# Which resonance lives longer? Compare the areas

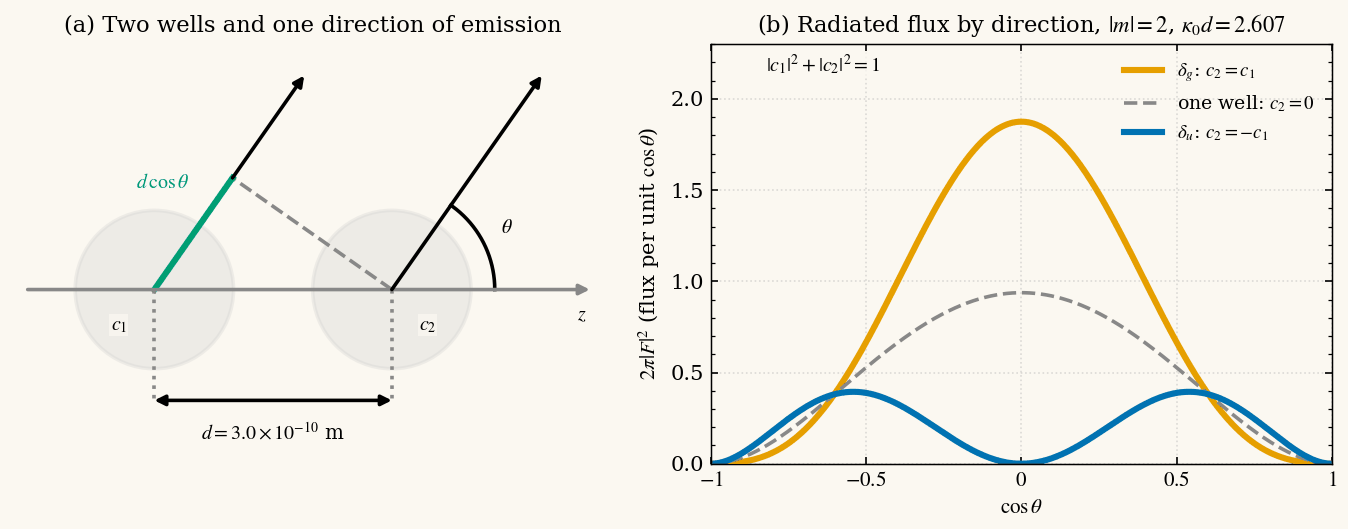

You can get the answer from panel (b) with a few readings. The system is a model: an electron leaking from two identical square wells, each with a $d$-wave resonance. $F$ is the outgoing amplitude in direction $\theta$, and $c_1,c_2$ are the wells' amplitudes. Since $|c_1|^2+|c_2|^2=1$ for every curve, the area under a curve is the escape rate relative to one well.

## Three heights are enough

Read the blue curve at $\cos\theta=-0.5$, $0$ and $0.5$, add the heights and multiply by the spacing, 0.5. You should get about 0.4. Do the same for orange. The ratio of the areas is about 4, so $\delta_u$ lives about four times longer than $\delta_g$.

This holds both states at the same wavenumber $\kappa_0$. In the full solution their energies move apart, and the lifetime ratio drops to 2.8. The decision stands, but the factor changes.

## The matrix element in the picture

In the derivation, the flux is $c^\dagger Sc$. The off-diagonal element of $S$ that couples the two wells is half the orange area minus half the blue. It is pure interference. Near $\cos\theta=\pm0.6$ the green path in panel (a) becomes a quarter wavelength, so the interference vanishes and all three curves cross.